# Sense-enable time when cell current and amplifier offset both vary

I want the earliest moment at which the sense amplifiers of an SRAM array may be enabled, given that the cell current varies from cell to cell and the offset varies from amplifier to amplifier. The two spreads enter the time differently: the current spread is multiplied by the waiting time, the offset spread is not. Because the Gaussian current law assumed here includes negative currents, the yield also has a limit that no waiting removes.

## Premises and conventions

1. Both bit lines start at the same precharge level. From $t=0$ the accessed cell draws a constant current $I$ from one of them, whose capacitance is $C$. The other line keeps its level. The differential voltage in the direction of the correct decision is therefore
$$D(t)=\frac{I\,t}{C}.$$
2. The amplifier is enabled at time $t$, the same for all pairs, and decides correctly if $D(t)>V_{os}$. A positive $V_{os}$ thus hinders the read, and a negative one helps it.
3. Over randomly drawn cell-amplifier pairs, $I$ is Gaussian with mean $\mu>0$ and standard deviation $\sigma_I>0$. The offset $V_{os}$ is Gaussian with mean 0 and standard deviation $\sigma_{os}>0$. The two are independent. I apply the linear relation of premise 1 to every real value of $I$, including the negative values that the Gaussian law contains.
4. With $\Phi$ the standard normal distribution function, a "$z$-sigma yield", $z>0$, means that a random pair reads correctly with probability at least $\Phi(z)$. This is a one-sided convention: the failure probability is at most $\Phi(-z)$.

The yield refers to one read of one stored value. For the opposite value the offset enters with reversed sign. Its law is symmetric about 0, so the failure probability is the same if the current on that side of the cell follows the same law.

## Step 1: the law of the margin

I define the margin
$$M(t)=\frac{I\,t}{C}-V_{os},$$
so that a read fails when $M\le 0$. To find the law of $M$ I use characteristic functions. A Gaussian variable $X$ with mean $m$ and standard deviation $s$ has $\langle e^{ikX}\rangle=e^{ikm-k^2s^2/2}$. Independence lets the average factorise:
$$\langle e^{ikM}\rangle=\langle e^{ik(t/C)I}\rangle\,\langle e^{-ikV_{os}}\rangle
=\exp\!\left[ik\frac{\mu t}{C}-\frac{k^2}{2}\left(\frac{\sigma_I^2t^2}{C^2}+\sigma_{os}^2\right)\right].$$
This is again the characteristic function of a Gaussian, and a characteristic function determines its distribution. Hence $M$ is Gaussian with
$$\langle M\rangle=\frac{\mu t}{C},\qquad \sigma_M^2=\frac{\sigma_I^2t^2}{C^2}+\sigma_{os}^2 .$$

## Step 2: the failure probability

Standardising $M$ gives
$$P_{fail}(t)=P(M\le0)=\Phi\!\left(-\frac{\langle M\rangle}{\sigma_M}\right)=\Phi(-\beta(t)),\qquad
\beta(t)=\frac{\mu t}{\sqrt{\sigma_I^2t^2+C^2\sigma_{os}^2}} .$$
The last form follows on multiplying numerator and denominator by $C$. Since $\Phi$ increases strictly, the yield condition $P_{fail}\le\Phi(-z)$ is equivalent to $\beta(t)\ge z$.

There is a second route to the same probability, which I use below as a check. I fix the current at $I=\mu+\sigma_I u$, where $u$ is standard normal with density $\varphi(u)$. The read then fails if the offset reaches $It/C$, so
$$P_{fail}(t)=\int_{-\infty}^{\infty}\varphi(u)\,\Phi\!\left(-\frac{(\mu+\sigma_I u)\,t}{C\sigma_{os}}\right)du .$$

## Step 3: what waiting achieves

By the quotient rule,
$$\frac{d\beta}{dt}=\frac{\mu\left(\sigma_I^2t^2+C^2\sigma_{os}^2\right)-\mu\,\sigma_I^2t^2}{\left(\sigma_I^2t^2+C^2\sigma_{os}^2\right)^{3/2}}
=\frac{\mu\,C^2\sigma_{os}^2}{\left(\sigma_I^2t^2+C^2\sigma_{os}^2\right)^{3/2}}>0 .$$
So $\beta$ rises strictly from $\beta(0)=0$. For large $t$ the offset term under the root loses its weight, and
$$\lim_{t\to\infty}\beta(t)=\frac{\mu}{\sigma_I}.$$
Because the rise is strict, $\beta$ stays below this limit at every finite time. Two cases follow:

- If $z<\mu/\sigma_I$, continuity and strict growth give one time $t_z$ with $\beta(t_z)=z$. Every later time also meets the target, so $t_z$ is the minimum.
- If $z\ge\mu/\sigma_I$, no finite time meets the target. The case of equality belongs here, since the limit is approached but not reached.

## Step 4: solving for the time

I set $\beta(t)=z$ and clear the denominator:
$$\mu t=z\sqrt{\sigma_I^2t^2+C^2\sigma_{os}^2}.$$
For $t\ge0$ both sides are non-negative, so squaring is reversible:
$$\left(\mu^2-z^2\sigma_I^2\right)t^2=z^2C^2\sigma_{os}^2 .$$
The right-hand side is positive. A solution therefore needs $\mu>z\sigma_I$, in agreement with Step 3, and the positive root is
$$\boxed{\,t_z=\frac{C\,z\,\sigma_{os}}{\sqrt{\mu^2-z^2\sigma_I^2}}\,,\qquad \frac{\mu}{\sigma_I}>z\,}$$

With the relative spread $r=\sigma_I/\mu$ this reads
$$t_z=\frac{t_0}{\sqrt{1-z^2r^2}},\qquad t_0=\frac{C\,z\,\sigma_{os}}{\mu},$$
where $t_0$ is the time that the offset alone would demand. Taking the logarithm and differentiating at fixed $\mu$, $C$, $\sigma_{os}$ and $z$ gives the sensitivity to the spread:
$$\frac{r}{t_z}\frac{\partial t_z}{\partial r}=\frac{z^2r^2}{1-z^2r^2}.$$
It diverges as $zr\to1$.

## Step 5: which pairs set the limit

I write $I=\mu+\sigma_Iu$ and $V_{os}=\sigma_{os}v$. The joint density of $(u,v)$ is proportional to $e^{-(u^2+v^2)/2}$, so the most probable point on the failure boundary is the one nearest the origin. The boundary at $t_z$ is the line
$$v=A(1+ru),\qquad A=\frac{\mu t_z}{C\sigma_{os}}=\frac{z}{\sqrt{1-z^2r^2}} .$$
Minimising $u^2+A^2(1+ru)^2$ over $u$ requires $u+A^2r(1+ru)=0$, hence
$$u^*=-\frac{A^2r}{1+A^2r^2}=-z^2r,\qquad v^*=A(1-z^2r^2)=z\sqrt{1-z^2r^2}.$$
The second form of $u^*$ uses $1+A^2r^2=1/(1-z^2r^2)$. The squared distance is $z^4r^2+z^2(1-z^2r^2)=z^2$, as it must be. In physical units the critical pair has
$$I^*=\mu(1-z^2r^2),\qquad V_{os}^*=z\,\sigma_{os}\sqrt{1-z^2r^2}.$$
As $zr$ approaches 1, the critical current and the critical offset both go to zero. The failures are then governed by weak cells rather than by bad amplifiers.

This also shows what happens if I instead demand that a cell $z$ sigma below the mean current work with an amplifier $z$ sigma off. That stacked condition is $(\mu-z\sigma_I)t/C=z\sigma_{os}$, with
$$t_{st}=\frac{C\,z\,\sigma_{os}}{\mu-z\sigma_I},\qquad
\frac{t_z}{t_{st}}=\frac{1-zr}{\sqrt{1-z^2r^2}}=\sqrt{\frac{1-zr}{1+zr}}<1 .$$
The stacked time is longer than the target requires, because it places both deviations at $z$ sigma together, a point at distance $\sqrt2\,z$ from the origin.

## Step 6: where the wall comes from

The limiting failure probability is
$$\lim_{t\to\infty}P_{fail}(t)=\Phi\!\left(-\frac{\mu}{\sigma_I}\right)=P(I<0).$$
The wall is thus the part of the Gaussian law at negative current: for such a pair, waiting drives the differential the wrong way.

The wall therefore depends on premise 3. Suppose instead that every cell has $I\ge I_{min}>0$, with the offset law and independence unchanged. At each fixed current the failure probability is $\Phi(-It/(C\sigma_{os}))$, so averaging gives
$$P_{fail}(t)\le\Phi\!\left(-\frac{I_{min}\,t}{C\sigma_{os}}\right)\to0\qquad(t\to\infty).$$
Under that premise every finite $z$ can be reached by waiting. The boxed formula and its wall belong to the Gaussian current law.

## Numerical illustration: an array at 0.6 V

I take a model array with a supply and precharge level of 0.6 V and a relative current spread of $r=$ 18 %. The target is $z=$ 5. The remaining parameters are assumed: a mean cell current of 5 µA, a bit-line capacitance of 20 fF and an offset deviation of 10 mV. The times below are the model's.

**The wall.** The limit is $\mu/\sigma_I=1/r=$ 5.56. The target lies below it, so a finite time exists. A target of 6 lies above it and cannot be met in this model by any wait.

The curve for a relative spread of 22 % flattens below the target $z=$ 5, while those for 15 % and 18 % cross it, each at its own $t_z$. Plotted is $\beta(t)$ against the enable time, with $\mu=$ 5 µA, $C=$ 20 fF and $\sigma_{os}=$ 10 mV held fixed.

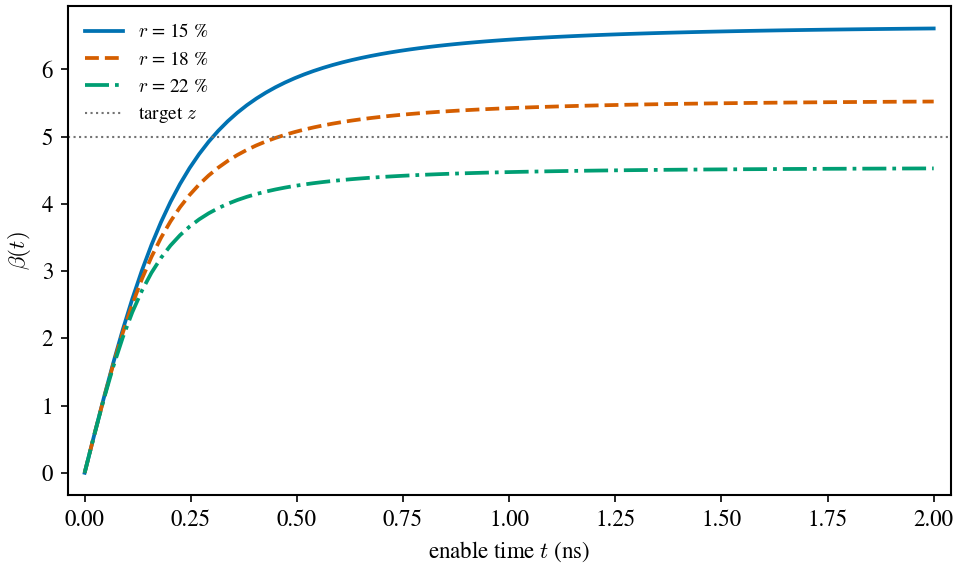

**The time.** The offset alone would demand $t_0=$ 0.200 ns. The current spread multiplies this by $1/\sqrt{1-z^2r^2}=$ 2.29, so that

$t_z=$ 0.459 ns.

The stacked condition would ask for 2 ns.

**The probability.** At $t_z$ the failure probability per random pair is $\Phi(-z)=$ 2.87 × 10⁻⁷. Numerical evaluation of the integral in Step 2 reproduces this value. The floor that remains after unlimited waiting is 1.38 × 10⁻⁸.

**The voltages.** The mean differential at $t_z$ is 115 mV. A cell $z$ sigma above the mean current develops 218 mV, which is still below the supply.

**The critical pair.** Its current is 0.950 µA, which is 4.50 sigma below the mean. Its offset is 21.8 mV, or 2.18 sigma.

**The sensitivity.** The logarithmic derivative of $t_z$ with respect to $r$ is 4.26. To first order, a relative increase of the spread by 1 % at fixed mean current therefore lengthens the required time by 4.26 %.